# Response of the Barker–Henderson diameter to compression, heating and changes of the potential

## Question

Nitrogen compressed isothermally at 300 K is represented here by a homogeneous classical fluid of spherical particles with the pairwise additive potential

$$u(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{2m}-\left(\frac{\sigma}{r}\right)^{m}\right].$$

The potential crosses zero at $r=\sigma$ and has well depth $\varepsilon$. We assume $\varepsilon/k_B$ = 100 K, $\sigma$ = 0.37 nm and $m$ = 6, the Lennard-Jones form. All results below belong to this model, not to nitrogen itself. The starting number density is $\rho$ = 6 nm$^{-3}$. We write $\beta=1/(k_BT)$ and $T^*=k_BT/\varepsilon$, so initially $T^*$ = 3.

In which direction, and by how much, does the effective hard-sphere diameter $d$ move under each of the following changes? Each is made separately from the starting state, and the altered potential parameters are also assumed.

1. The fluid is compressed isothermally to 12 nm$^{-3}$.
2. It is heated at fixed density to 600 K.
3. The well is deepened to $\varepsilon/k_B$ = 120 K.
4. The length $\sigma$ is increased to 0.38 nm.
5. The wall is steepened to $m$ = 12 at fixed $\varepsilon$ and $\sigma$.
6. The attractive term is deleted, leaving $4\varepsilon(\sigma/r)^{12}$.

## The diameter

The repulsive reference potential $u_0$ equals $u$ for $r<\sigma$ and zero beyond. Its Boltzmann factor is $w(r)=e^{-\beta u_0(r)}$, taken as zero for negative arguments. For a trial diameter $d$ between 0 and $\sigma$, introduce an inverse steepness $\lambda$ through

$$w_\lambda(r)=w\!\left(d+\frac{r-d}{\lambda}\right).$$

At $\lambda=1$ this is the reference fluid. As $\lambda\to0$ it becomes the unit step $\Theta(r-d)$ of hard spheres. The difference $\Delta w=w_\lambda-\Theta(r-d)$ is confined to a shell of width $\lambda\sigma$.

The functional expansion of the Helmholtz energy $A$ of $N$ particles about the hard-sphere fluid, at fixed density and temperature, begins with

$$\frac{\beta(A-A_{\rm HS})}{N}=-2\pi\rho\int_0^\infty y(r)\,\Delta w(r)\,r^2\,dr+\dots$$

Here $y(r)$ is the hard-sphere cavity function, which is continuous at contact. Later terms contain at least two shell integrals and are of order $\lambda^2$ or higher. Substituting $r=d+\lambda(r'-d)$ and expanding $r^2y(r)$ about $d$ gives

$$\frac{\beta(A-A_{\rm HS})}{N}=-2\pi\rho\,\lambda\,d^2y(d)\left[d-\int_0^\sigma\bigl(1-w(r')\bigr)\,dr'\right]+O(\lambda^2).$$

The first-order term cancels when the bracket vanishes, which defines the Barker–Henderson diameter:

$$\boxed{d(T)=\int_0^\sigma\left(1-e^{-\beta u(r)}\right)dr}\tag{1}$$

Replacing the reference fluid by these hard spheres means dropping the $O(\lambda^2)$ terms and setting $\lambda=1$.

Since $u$ decreases monotonically for $r<\sigma$, we can integrate (1) by parts and use $t=\beta u$ as the variable. The boundary terms vanish, and solving the quadratic equation for $(\sigma/r)^m$ gives

$$d=\int_0^\infty r(t)\,e^{-t}\,dt,\qquad r(t)=\sigma\left(\frac{2}{1+\sqrt{1+T^*t}}\right)^{1/m}.\tag{2}$$

Thus $d$ is the average, with weight $e^{-t}$, of the separation at which the pair energy equals $t\,k_BT$. For $t>0$ that separation is below $\sigma$, so $d<\sigma$. In the starting state, quadrature of (2) gives $d$ = 0.3497 nm, or $d/\sigma$ = 0.9450.

## Predictions by reasoning

**1. Compression leaves $d$ unchanged.** Density enters the first-order term through the prefactor $\rho\,y(d)$ and is absent from the bracket. The packing fraction $\eta=\pi\rho d^3/6$ is therefore proportional to $\rho$ along the isotherm.

**2. Heating reduces $d$.** Every $r(t)$ in (2) decreases as $T^*$ grows, at the rate

$$-\frac{\partial\ln r(t)}{\partial\ln T}=\frac{1}{2m}\left(1-\frac{1}{\sqrt{1+T^*t}}\right).$$

The sensitivity $s=-\partial\ln d/\partial\ln T$ is the average of this rate with the normalised weight $r(t)e^{-t}/d$. Hence

$$0<s<\frac{1}{2m}.\tag{3}$$

For $m=6$, heating from $T$ to $T'$ multiplies $d$ by a factor between $(T/T')^{1/12}$ and 1. The diameter must fall, by less than 5.61 %.

**3. A deeper well increases $d$.** The energy $\varepsilon$ scales the repulsive wall as well as the attraction, and it enters (2) through $T^*$. Raising it to $\varepsilon'$ is equivalent to cooling by the factor $\varepsilon/\varepsilon'$. By (3), the gain is less than 1.53 %.

**4. A larger $\sigma$ increases $d$ in proportion.** The ratio $d/\sigma$ in (2) does not contain $\sigma$. The diameter grows by 2.70 %, and $\eta$ grows as $\sigma^3$.

**5. A steeper wall increases $d$.** Doubling $m$ replaces each $r(t)/\sigma$ by its square root, which is larger because the ratio is below 1. By Jensen's inequality the mean of the square root is less than the square root of the mean. The new diameter therefore lies between $d$ and $\sqrt{d\sigma}$, a gain of less than 2.87 %.

**6. Deleting the attractive term increases $d$.** A pure inverse power $u=\varepsilon_n(\sigma/r)^n$ is repulsive at every distance, so the whole potential serves as the reference and (1) is integrated to infinity. We take $n>3$ to keep the free-energy integral finite. With $n=12$ and $\varepsilon_n=4\varepsilon$, the integrand is larger than before at each $r<\sigma$, and the region $r>\sigma$ adds a positive contribution.

The separation at energy $t\,k_BT$ is now $r(t)=\sigma(\beta\varepsilon_n/t)^{1/n}$. Its average is Euler's gamma integral, which gives Rowlinson's formula:

$$d=\sigma(\beta\varepsilon_n)^{1/n}\int_0^\infty t^{-1/n}e^{-t}\,dt=\sigma(\beta\varepsilon_n)^{1/n}\,\Gamma\!\left(1-\frac1n\right).\tag{4}$$

## Calculation

To convert diameters into pressures, we adopt the Carnahan–Starling equation for the hard-sphere fluid:

$$p_{\rm HS}=\rho k_BT\,Z(\eta),\qquad Z=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3}.$$

This is the pressure of the reference system, without the contribution of the attractive tail. Initially $\eta$ = 0.134 and $p_{\rm HS}$ = 44.0 MPa. The table uses (2) for changes 1–5 and (4) for change 6.

| Change | New $d$ (nm) | Change in $d$ (%) | Change in $\eta$ (%) | Change in $p_{\rm HS}$ (%) |
|---|---|---|---|---|
| 1. Compression | 0.3497 | 0 | +100 | +281 |
| 2. Heating | 0.3406 | −2.60 | −7.60 | +91.0 |
| 3. Deeper well | 0.3517 | +0.591 | +1.78 | +1.09 |
| 4. Larger $\sigma$ | 0.3591 | +2.70 | +8.33 | +5.21 |
| 5. Steeper wall | 0.3596 | +2.85 | +8.80 | +5.52 |
| 6. Inverse power | 0.4000 | +14.4 | +49.7 | +36.5 |

Each change in $d$ has the predicted sign, and changes 2, 3 and 5 respect their bounds.

For small changes at fixed $m$, the responses add:

$$\delta\ln d=\delta\ln\sigma+s\,(\delta\ln\varepsilon-\delta\ln T),$$

$$\delta\ln p_{\rm HS}=(1+\chi)\,\delta\ln\rho+\delta\ln T+3\chi\,\delta\ln d,$$

where

$$\chi=\frac{d\ln Z}{d\ln\eta}=\frac{\eta\,(4+4\eta-2\eta^2)}{(1-\eta)(1+\eta+\eta^2-\eta^3)}.$$

In the starting state $s$ = 0.0335 and $\chi$ = 0.607. The logarithmic slope of $p_{\rm HS}$ with density is $1+\chi$ = 1.61. Its slope with temperature at fixed density is $1-3s\chi$ = 0.939, below 1 because the spheres shrink on heating.

## Two consequences

**Offsetting compression by heating.** Restoring $\eta$ after doubling the density requires $d$ to fall by the factor $2^{-1/3}$. By (3) with $m=6$, the temperature would have to rise by a factor greater than $2^4=16$.

**The sign of the steepness response depends on the potential.** Differentiating (4) at fixed $\varepsilon_n$, $\sigma$ and $T$ gives

$$\frac{\partial\ln d}{\partial n}=\frac{\psi(1-1/n)-\ln(\beta\varepsilon_n)}{n^2},$$

where the digamma function $\psi$ is negative between 0 and 1. Here $\beta\varepsilon_n$ = 1.33 exceeds 1, so the derivative is negative. Doubling $n$ from 12 to 24 lowers $d/\sigma$ from 1.081 to 1.038, whereas doubling $m$ in change 5 raises it from 0.9450 to 0.9720. In both cases steepening moves $d$ toward $\sigma$: from above for the inverse power, and from below for the truncated Lennard-Jones wall.

Temperature is varied in the plot of $d/\sigma$ from (2) and (4), with $\varepsilon/k_B$ = 100 K and $\varepsilon_n=4\varepsilon$ held fixed. All four diameters fall on heating, more slowly for the steeper wall of each pair, and those of the truncated walls always stay below $\sigma$. The inverse-power diameters exceed $\sigma$ in the starting state but drop below it on strong heating, at 765 K for $n=12$.

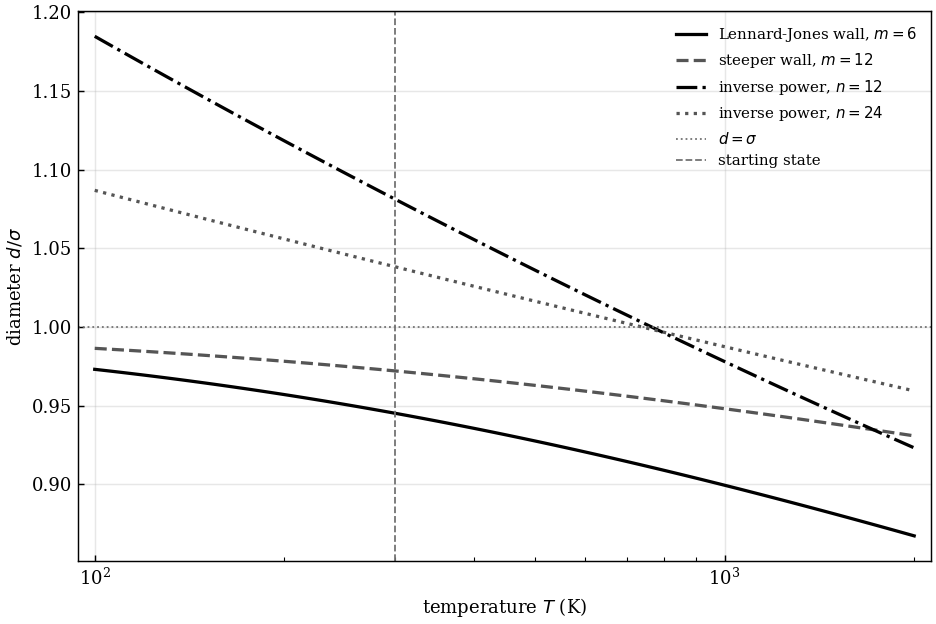

